## Appendix: Power conservation and the asymmetry of coupling

### Constraint

Guide 1 is a silicon strip and guide 2 a parallel silicon nitride strip, each carrying one forward mode. With fields varying as $e^{i(\beta z-\omega t)}$, the amplitudes $a=(a_1,a_2)^T$ obey

$$P\frac{da}{dz}=i(PB+K)a,\qquad P=\begin{pmatrix}1&C_{12}\\ C_{12}^*&1\end{pmatrix},\qquad B=\begin{pmatrix}\beta_1&0\\0&\beta_2\end{pmatrix}.$$

Here $\beta_1,\beta_2$ are the real propagation constants of the isolated guides, $|C_{12}|<1$, and $P,B,K$ do not depend on $z$. The guided power, in units of the mode normalisation, is $W=a^\dagger Pa$. Since $P$ is Hermitian,

$$\frac{dW}{dz}=i\,a^\dagger\left(PB-BP+K-K^\dagger\right)a .$$

In a lossless pair this vanishes for every $a$, so the bracket itself vanishes. Its diagonal makes $K_{11}$ and $K_{22}$ real. Its upper right element gives

$$\boxed{\Delta\equiv K_{12}-K_{21}^*=C_{12}(\beta_1-\beta_2)}$$

Hence $K_{12}\neq K_{21}^*$ whenever the modes overlap and $\beta_1\neq\beta_2$. The constraint fixes the difference and not each coefficient: adding a Hermitian matrix to $K$ leaves $K-K^\dagger$ unchanged.

### Question

A model pair at vacuum wavelength $\lambda=$ 1550 nm has assumed effective indices $n_1=$ 1.8 and $n_2=$ 1.7 and an assumed real overlap $C_{12}=$ 0.1. How does $\Delta$ respond to each of these changes, made separately with the other parameters held?

- **A.** The silicon strip is narrowed, giving an assumed $n_1=$ 1.65.
- **B.** The gap is widened, giving an assumed $C_{12}=$ 0.04.
- **C.** The cladding is altered, raising both indices by an assumed 0.02.
- **D.** The wavelength is shortened to 1310 nm.

### Reasoning

With $\beta_j=2\pi n_j/\lambda$,

$$\Delta=\frac{2\pi}{\lambda}\,C_{12}(n_1-n_2).$$

At the start $n_1>n_2$, so $\Delta>0$.

- **A** puts $n_1$ below $n_2$, at half the former separation: $\Delta$ changes sign and halves in magnitude.
- **B** lowers $\Delta$ in proportion to $C_{12}$, with no change of sign.
- **C** leaves $n_1-n_2$, and therefore $\Delta$, unchanged.
- **D** raises $\Delta$ in proportion to $1/\lambda$.

$n_1$ is varied in the plot at fixed $n_2=$ 1.7, with the starting overlap and wavelength, with the overlap alone reduced to $C_{12}=$ 0.04, and with the wavelength alone shortened to 1310 nm. All three lines change sign at $n_1=n_2$; the smaller overlap flattens the line and the shorter wavelength steepens it.

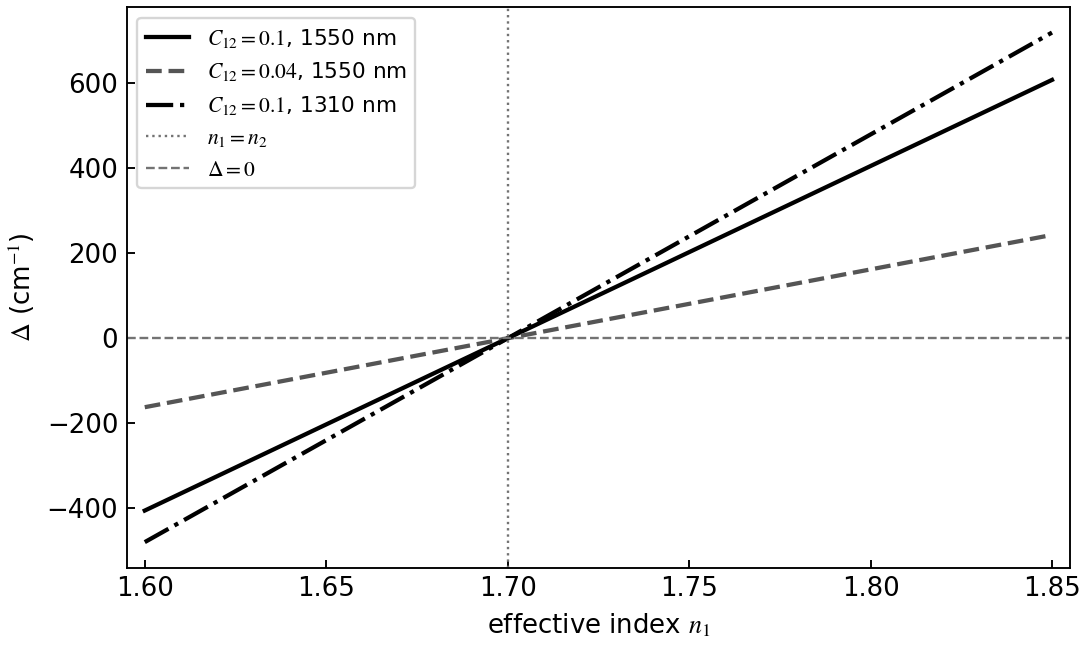

### Calculation

| Condition | $\Delta$ (cm⁻¹) | Ratio to start |
|---|---:|---:|
| Start | 405 | 1 |
| A: narrower silicon strip | −203 | −0.500 |
| B: wider gap | 162 | 0.400 |
| C: equal index shifts | 405 | 1 |
| D: shorter wavelength | 480 | 1.18 |

For an assumed $K_{21}=$ 500 cm⁻¹, the starting pair requires $K_{12}=$ 905 cm⁻¹.

Setting $K_{12}=K_{21}$ instead would violate power conservation. For real $K_{11}$ and $K_{22}$, the power equation reads

$$\frac{dW}{dz}=-2\,\mathrm{Im}\left\{\left[K_{12}-K_{21}^*-C_{12}(\beta_1-\beta_2)\right]a_1^*a_2\right\}.$$

With equal real coefficients and $a_2=ia_1$, the power is $W=2|a_1|^2$ and its relative rate of change is $W^{-1}dW/dz=C_{12}(\beta_1-\beta_2)$. The starting pair would then show a spurious gain of 405 cm⁻¹ at that point. The required asymmetry removes it.